# How the two-dimensional nucleation rate responds to growth conditions

**Question.** Islands one layer high nucleate on a model III–V (001) terrace at 850 K and low supersaturation. By what factor does the steady nucleation rate change if

1. the supersaturation rises by 10 %,
2. the step energy falls by 5 %,
3. the temperature rises by 10 K at fixed supersaturation,
4. the temperature rises by 10 K at fixed adatom density?

Commit to a sign and a rough size before reading each answer.

## The model and its conventions

A growth unit, one group-III atom with one group-V atom, moves and attaches as a single adatom. It occupies an assumed area $a$ of 0.16 nm², and the site density is $N_0=1/a$. Islands are circular, with an assumed step energy per length $b$ of 0.2 eV/nm. The supersaturation $\Delta\mu>0$ is the chemical potential of an adatom minus that of a growth unit in the crystal, with an assumed value of 10 meV. Thus $\Delta\mu/kT$ is 0.137.

An island of $n$ units has perimeter $\ell_n=2\sqrt{\pi a n}$. Its free energy of formation is

$$G(n)=-n\,\Delta\mu+2b\sqrt{\pi a n}.$$

Setting $G'(n)=0$ gives the critical size, radius and barrier:

$$n^*=\frac{\pi a b^2}{\Delta\mu^2},\qquad r^*=\frac{ab}{\Delta\mu},\qquad G^*=\frac{\pi a b^2}{\Delta\mu}.$$

With no net flux, the island densities are $N_n=N_0e^{-G(n)/kT}$. The model applies this down to $n=1$, so the adatom density is

$$N_1=N_0\,e^{(\Delta\mu-W)/kT},\qquad W=2b\sqrt{\pi a}.$$

Adatoms attach at the rate $w_n=\kappa N_1\ell_n$, where $\kappa=\kappa_0e^{-E/kT}$. The assumed values are 0.1 mm/s for $\kappa$ at 850 K and 1.3 eV for $E$. The parameters $a$, $b$, $\kappa_0$ and $E$ do not depend on temperature.

## From the size ladder to the rate

Let $c_n$ be the actual island densities in the steady state. Islands grow and shrink by one unit at a time, so the same net flux crosses every rung:

$$J=w_nc_n-d_{n+1}c_{n+1}.$$

Detailed balance fixes the detachment rate through $w_nN_n=d_{n+1}N_{n+1}$. Division by $w_nN_n$ gives

$$\frac{J}{w_nN_n}=\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}}.$$

> **Pause.** What happens when these equations are added from $n=1$ to $M-1$?

The right side telescopes. Adatoms are held at $c_1=N_1$, and islands are removed at a size $M$ far above $n^*$, so $c_M=0$. Therefore

$$\frac1J=\sum_{n=1}^{M-1}\frac{1}{w_nN_n}.$$

Now put $u=\sqrt{n/n^*}$ and $g=G^*/kT$. The free energy becomes a parabola in $u$:

$$G=G^*\left[1-(u-1)^2\right],\qquad w_n=w^*u,\qquad dn=2n^*u\,du.$$

For $n^*\gg1$ and $g\gg1$, the sum is replaced by an integral whose limits are extended to infinity. The factors $u$ cancel:

$$\frac1J=\frac{2n^*e^{g}}{w^*N_0}\int_{-\infty}^{\infty}e^{-g(u-1)^2}du
=\frac{2n^*e^{g}}{w^*N_0}\sqrt{\frac{\pi}{g}}.$$

Inserting $n^*$ and $g$ gives the steady classical rate:

$$\boxed{J=Z\,w^*N_0\,e^{-G^*/kT},\qquad
Z=\frac{\Delta\mu}{2\pi b}\sqrt{\frac{\Delta\mu}{a\,kT}}}$$

Here $w^*$ is the attachment rate to one critical island, in inverse time, and $J$ is a number of islands per area and time. The same $Z$ follows from the curvature at the barrier, $Z=\sqrt{-G''(n^*)/(2\pi kT)}$.

For the starting conditions:

| Quantity | Value |
|---|---:|
| Critical size $n^*$ | 201 |
| Critical radius $r^*$ | 3.20 nm |
| Barrier $G^*$ | 2.01 eV |
| Reduced barrier $g$ | 27.4 |
| Adatoms per site $N_1/N_0$ | 0.0239 |
| Attachment rate $w^*$ | 3.00 × 10⁵ s⁻¹ |
| Zeldovich factor $Z$ | 0.00735 |
| Nucleation rate $J$ | 1.65 × 10⁶ cm⁻² s⁻¹ |

Direct summation of the ladder through $n$ = 800 agrees with this $J$ to better than one part in a million.

## A form made for predictions

> **Pause.** At fixed $\Delta\mu$ and $T$, a lower step energy raises $Z$. Does it also raise $Zw^*/N_1$?

The critical perimeter is $2\pi ab/\Delta\mu$, so $w^*=2\pi\kappa N_1ab/\Delta\mu$. Multiplication by $Z$ cancels the explicit factor $b$:

$$Zw^*=\kappa N_1\sqrt{\frac{a\,\Delta\mu}{kT}}.$$

The gain in $Z$ is exactly offset by the shorter perimeter. The full rate is

$$J=\kappa N_1N_0\sqrt{\frac{a\,\Delta\mu}{kT}}\;e^{-G^*/kT}.$$

When $\Delta\mu$ is the controlled variable, $N_1$ must also be written out:

$$J=\kappa N_0^2\sqrt{\frac{a\,\Delta\mu}{kT}}\;
\exp\!\left(\frac{\Delta\mu-W-G^*}{kT}\right).$$

## Change 1: more supersaturation

**Predict.** Temperature and step energy stay fixed. Does $J$ rise by roughly the same percentage as $\Delta\mu$, or by much more?

**Reason.** The barrier varies as $1/\Delta\mu$ and sits in an exponent. Logarithmic differentiation gives

$$\frac{\partial\ln J}{\partial\ln\Delta\mu}=\frac12+\frac{\Delta\mu}{kT}+g.$$

Every term is positive, so the rate rises. The slope is 28.1, and the first-order estimate for the whole change is a factor of 16.6.

**Calculate.** For a fractional increase $\delta$,

$$\frac{J'}{J}=\sqrt{1+\delta}\,
\exp\!\left(\frac{\delta\,\Delta\mu}{kT}+\frac{g\,\delta}{1+\delta}\right).$$

The result is a factor of 12.9. It lies below the estimate because $\delta/(1+\delta)<\delta$ and $\ln(1+\delta)<\delta$.

## Change 2: a lower step energy

**Predict.** Now $\Delta\mu$ and temperature stay fixed. The percentage change is half as large as before. Will the response in $\ln J$ be half as large too?

**Reason.** The barrier contains $b^2$, so a given small percentage counts twice in $G^*$. In addition, $W$ is proportional to $b$, so a lower step energy raises the model's adatom density. Hence

$$\frac{\partial\ln J}{\partial\ln b}=-2g-\frac{W}{kT}.$$

A decrease in $b$ raises $J$. The first-order estimate is a factor of 18.9.

**Calculate.** For a fractional decrease $\beta$,

$$\frac{J'}{J}=\exp\!\left[g(2\beta-\beta^2)+\frac{\beta W}{kT}\right].$$

The factor is 17.6. Half the percentage change has produced a larger response than in Change 1.

## Change 3: heating at fixed supersaturation

**Predict.** The barrier $G^*$ does not change. Which parts of the rate do?

**Reason.** Heating lowers $G^*/kT$, speeds attachment through $\kappa$, and raises $N_1$ because $W>\Delta\mu$. The factor $T^{-1/2}$ acts the other way. Together,

$$\frac{\partial\ln J}{\partial\ln T}=-\frac12+\frac{G^*+W+E-\Delta\mu}{kT}.$$

This slope is 48.4, so the rate rises. Multiplication by the fractional temperature change predicts a factor of 1.77.

**Calculate.** With $\theta=T'/T$,

$$\frac{J'}{J}=\theta^{-1/2}\exp\!\left[
\frac{G^*+W+E-\Delta\mu}{kT}\left(1-\frac1\theta\right)\right].$$

The factor is 1.76.

## Change 4: the same heating at fixed adatom density

**Predict.** The temperature step is identical, but $N_1$ is now held constant. Does the sign survive?

**Reason.** Solve the expression for $N_1$ for the supersaturation:

$$\Delta\mu(T)=W+kT\ln\frac{N_1}{N_0}.$$

Since $N_1<N_0$, the logarithm is negative and heating lowers $\Delta\mu$. Eliminating the logarithm gives

$$\Delta\mu'=\Delta\mu-(W-\Delta\mu)\frac{T'-T}{T}.$$

Here $W$ is 0.284 eV, much larger than $\Delta\mu$. A small fractional change in temperature therefore removes a large fraction of the supersaturation: $\Delta\mu$ falls to 6.78 meV. The barrier grows by 47.5 %, while $kT$ grows by 1.18 %. The exponent predicts a steep fall in $J$.

**Calculate.** With $N_1$ fixed,

$$\frac{J'}{J}=\frac{\kappa'}{\kappa}
\sqrt{\frac{\Delta\mu'\,T}{\Delta\mu\,T'}}\,
\exp\!\left(\frac{G^*}{kT}-\frac{G^{*\prime}}{kT'}\right).$$

The factor is 3.54 × 10⁻⁶. The sign has reversed, although attachment itself has become faster by a factor of 1.23 at equal perimeter.

## Compare the four responses

Each entry is the new value divided by the starting value. The product of the three middle columns is the last column, since $N_0$ is fixed.

| Change | $Z$ | $w^*$ | $e^{-G^*/kT}$ | $J$ |
|---|---:|---:|---:|---:|
| 1. $\Delta\mu$ up | 1.15 | 0.922 | 12.1 | 12.9 |
| 2. $b$ down | 1.05 | 1.15 | 14.5 | 17.6 |
| 3. $T$ up, $\Delta\mu$ fixed | 0.994 | 1.28 | 1.38 | 1.76 |
| 4. $T$ up, $N_1$ fixed | 0.555 | 1.81 | 3.52 × 10⁻⁶ | 3.54 × 10⁻⁶ |

The last two rows show that "raise the temperature" is an incomplete instruction: the response depends on what is held fixed.

Heating at fixed $\Delta\mu$ raises the rate slightly, whereas heating at fixed $N_1$ makes it collapse. The figure shows $J'/J$ on a logarithmic scale against the temperature rise, with $b$ fixed at 0.2 eV/nm and both curves starting from 850 K and $\Delta\mu$ = 10 meV. They separate from the first kelvin, and the curve for fixed $N_1$ steepens as the supersaturation shrinks.

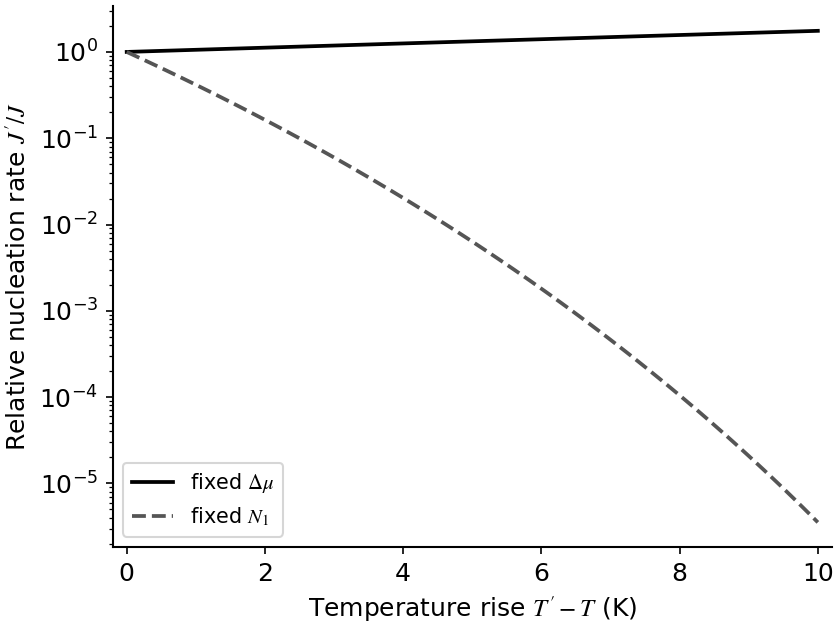

## Turn the question around

> **Pause.** At the starting temperature and step energy, what percentage increase in $\Delta\mu$ doubles $J$?

The slope from Change 1 gives the first estimate, $\delta\approx\ln2/(1/2+\Delta\mu/kT+g)$, or 2.47 %. The finite-change formula requires

$$\frac12\ln(1+\delta)+\frac{\delta\,\Delta\mu}{kT}+\frac{g\,\delta}{1+\delta}=\ln2.$$

Its root is 2.53 %. The root is larger than the estimate because the first-order response overstates the effect of a finite increase.